Dear colleague,

The rule that the retained dose saturates at the mean depth times $N/Y$ assumes that an implanted atom takes up no room. I show below where this enters, derive the correction when it is dropped, and evaluate it for a model of 30 keV Ga⁺ milling of Si.

**Premises**

Let $x$ be the depth below the moving surface. A laterally uniform beam delivers $J$ ions per unit area and time. Every ion comes to rest in the target, with a range density $f(x)$ that is normalised on $x>0$, has a finite mean and does not change with dose. The fraction $G(x)$ of ions stopping deeper than $x$ and the mean depth $R$ are

$$G(x)=\int_x^\infty f(x')\,dx',\qquad R=\int_0^\infty x f(x)\,dx=\int_0^\infty G(x)\,dx, \tag{1}$$

where the last form follows by integration by parts.

The number density of pure Si is $N$. The constant yield $Y>0$ is the number of **Si atoms** sputtered per incident ion; resputtered Ga is not counted in it. Ga and Si at a given depth move together along the surface normal, without diffusion, ion mixing or segregation. Sputtering removes the material that reaches the surface in the composition it has there.

Write $n$ and $m$ for the number densities of Ga and Si, and $u$ for the speed at which the material moves towards the surface. Conservation of each species reads

$$\frac{\partial n}{\partial t}-\frac{\partial (un)}{\partial x}=Jf,\qquad \frac{\partial m}{\partial t}-\frac{\partial (um)}{\partial x}=0. \tag{2}$$

Far below the surface $n\to0$, $m\to N$ and $u\to v$, where $v$ is the speed at which the surface advances into the undisturbed solid.

**Where the assumption enters**

Equations (2) contain three unknown functions, so they need a rule for how the atoms pack. If Ga takes up no room, that rule is $m=N$ at every depth. The second equation then makes $u$ independent of $x$, and the Si outflow $Nu=YJ$ fixes $u=v=YJ/N$. Starting from a target free of Ga, the first equation gives

$$n(x,t)=\frac NY\,\bigl[G(x)-G(x+vt)\bigr].$$

The second term vanishes at long times, which leaves the steady profile and the saturated areal dose

$$n_0(x)=\frac NY\,G(x),\qquad \Phi_0=\int_0^\infty n_0\,dx=\frac{NR}{Y}. \tag{3}$$

The assumption has thus done one job: it has made the target slide towards the surface as a rigid block.

**Giving the gallium a volume**

Now let each Si atom occupy the volume $1/N$ and each Ga atom the volume $\omega/N$, with $\omega$ a positive constant, and let the volumes add. All the other premises stay, including the fixed $f(x)$. The packing rule becomes

$$m+\omega n=N. \tag{4}$$

Multiply the first of equations (2) by $\omega$ and add the second. The time derivatives cancel by (4), leaving $-N\,\partial u/\partial x=\omega Jf$, so that

$$u(x)=v+\frac{\omega J}{N}\,G(x). \tag{5}$$

Every ion that stops beneath a given layer pushes that layer outwards, away from the undisturbed solid.

In the steady state the Si flux $um$ is independent of depth. It equals $Nv$ far below and $YJ$ at the surface, so $v=YJ/N$ still holds. The yield in my formulas is therefore the one you obtain from the steady rate at which the crater floor sinks. The first of equations (2), integrated from $x$ to infinity, gives $un=JG$. Dividing both fluxes by (5),

$$n(x)=\frac{NG}{Y+\omega G},\qquad m(x)=\frac{NY}{Y+\omega G}. \tag{6}$$

The ratio $n/m=G/Y$ does not depend on $\omega$, and the Ga atomic fraction at the surface is $1/(Y+1)$ with or without the assumption. What changes is the number of atoms that fit within the range of the ions. With $\varepsilon=\omega/Y$, the saturated dose is

$$\Phi=\frac NY\int_0^\infty\frac{G}{1+\varepsilon G}\,dx. \tag{7}$$

An atom that stops at depth $x$ reaches the surface after a time $\tau(x)=\int_0^x dx'/u(x')$, and exchanging the order of integration shows that (7) equals $J\int_0^\infty f\tau\,dx$. The retained dose is the flux times the mean residence time, and the outward push shortens that time.

**The first correction**

Insert into (7) the identity

$$\frac{G}{1+\varepsilon G}=G-\varepsilon G^2+\frac{\varepsilon^2G^3}{1+\varepsilon G},$$

and define the length

$$L=\int_0^\infty G(1-G)\,dx, \tag{8}$$

so that $\int_0^\infty G^2dx=R-L>0$. The result is

$$\frac{\Phi}{\Phi_0}=1-\frac{\omega}{Y}\left(1-\frac LR\right)+\rho,\qquad \rho=\frac{\varepsilon^2}{R}\int_0^\infty\frac{G^3}{1+\varepsilon G}\,dx. \tag{9}$$

The term in $\omega/Y$ is the first correction, and it lowers the dose. The remainder $\rho$ lies between $0$ and $\varepsilon^2$, because $0\le G\le1$. Since it is positive, the first-order term overstates the reduction.

The length $L$ measures the straggling. For two independent ions, $G(1-G)$ is the probability that the first stops deeper than $x$ and the second shallower. Its integral is therefore half the mean absolute difference of their depths. For a Gaussian of standard deviation $s$ on the whole line, this difference has variance $2s^2$, which gives $L=s/\sqrt\pi$.

**Bounds for any size of the correction**

The same two lengths $R$ and $L$ enclose the full result. With $\eta=\omega/(Y+\omega)$,

$$\frac{G}{Y+\omega G}=\frac{1}{Y+\omega}\left[G+\frac{\eta\,G(1-G)}{1-\eta(1-G)}\right].$$

The last denominator lies between $1-\eta$ and $1$, and $\eta/(1-\eta)=\varepsilon$. Integration over depth gives

$$\frac{N}{Y+\omega}\,(R+\eta L)\;\le\;\Phi\;\le\;\frac{N}{Y+\omega}\,(R+\varepsilon L). \tag{10}$$

If all ions stop at one depth, $L=0$ and the whole correction consists in replacing $Y$ by $Y+\omega$.

**Size for gallium in silicon**

I represent the 30 keV beam and its target by assumed round parameters, so the numbers that follow belong to this model. They are $N$ = 50 nm⁻³, $Y$ = 2.5 and $\omega$ = 1, with a Gaussian range density of assumed peak depth $x_p$ = 25 nm and assumed width $s$ = 10 nm. Cut off at the surface and renormalised, this density has

$$G(x)=\frac{\operatorname{erfc}\bigl[(x-x_p)/(\sqrt2\,s)\bigr]}{\operatorname{erfc}\bigl[-x_p/(\sqrt2\,s)\bigr]}.$$

Quadrature of (1) and (8) gives $R$ = 25.2 nm and $L$ = 5.54 nm, beside $s/\sqrt\pi$ = 5.64 nm for the uncut Gaussian.

The uncorrected rule (3) predicts $\Phi_0$ = 5.04 × 10¹⁶ cm⁻². With $\varepsilon$ = 0.40, the first correction in (9) lowers this by 31.2 %. The full integral (7) gives $\Phi$ = 3.86 × 10¹⁶ cm⁻², a reduction of 23.3 %; the difference is the remainder $\rho$ = 0.079. The Ga density at the surface falls from 20 to 14.3 nm⁻³, while its atomic fraction there stays at 28.6 %.

The table gives $\Phi/\Phi_0$ for this case and for two further assumed Ga volumes.

| $\omega$ | $\varepsilon$ | First order, (9) without $\rho$ | Lower bound (10) | Full integral (7) | Upper bound (10) |
|---|---|---|---|---|---|
| 0.5 | 0.20 | 0.844 | 0.864 | 0.867 | 0.870 |
| 1 | 0.40 | 0.688 | 0.759 | 0.767 | 0.777 |
| 1.5 | 0.60 | 0.532 | 0.677 | 0.690 | 0.707 |

In each row both bounds lie closer to the full integral than the first-order value does.

The full integral bends upwards from the straight first-order line as $\omega$ grows, but stays inside the narrow band between the bounds (10). The curves show $\Phi/\Phi_0$ against the Ga volume, with $Y$ = 2.5, $x_p$ = 25 nm and $s$ = 10 nm held fixed. The gap between the full integral and the first-order line is the remainder $\rho$, which has already reached 0.079 at equal atomic volumes.

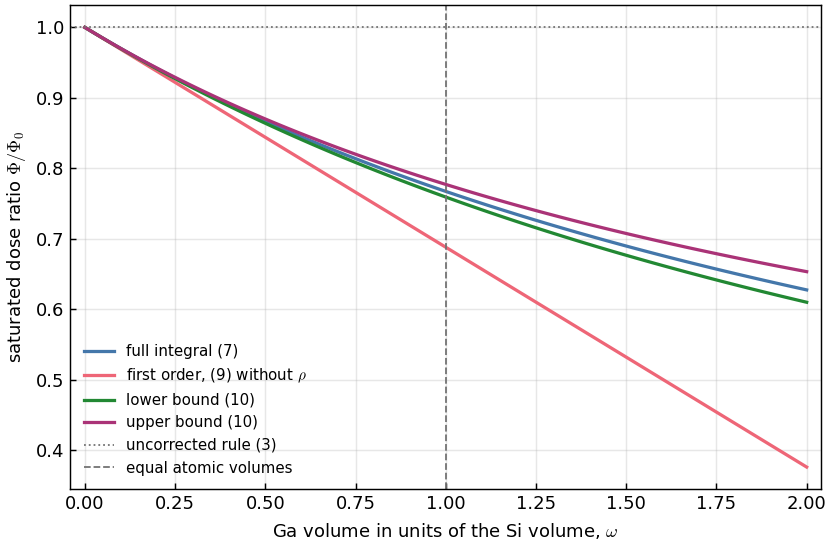

**Which yield you insert**

In the steady state the Ga outflow is $u(0)n(0)=J$, one atom per ion, so the total yield of both species is $Y+1$. For $\omega=1$, the quantity $NR/(Y+\omega)$ in (10) is thus the original rule evaluated with the total yield. In the model it is 3.60 × 10¹⁶ cm⁻². Measured from that value the correction is positive: its first-order term is $\eta L/R$ = 6.3 %, and the full integral lies 7.4 % higher.

If you take the yield from the milling rate, the rule consequently overestimates the retained dose, and for equal atomic volumes it underestimates the dose if you insert the total yield. Inverting (3) with the milling-rate yield and the model's saturated dose would give you a mean depth of 19.3 nm in place of 25.2 nm.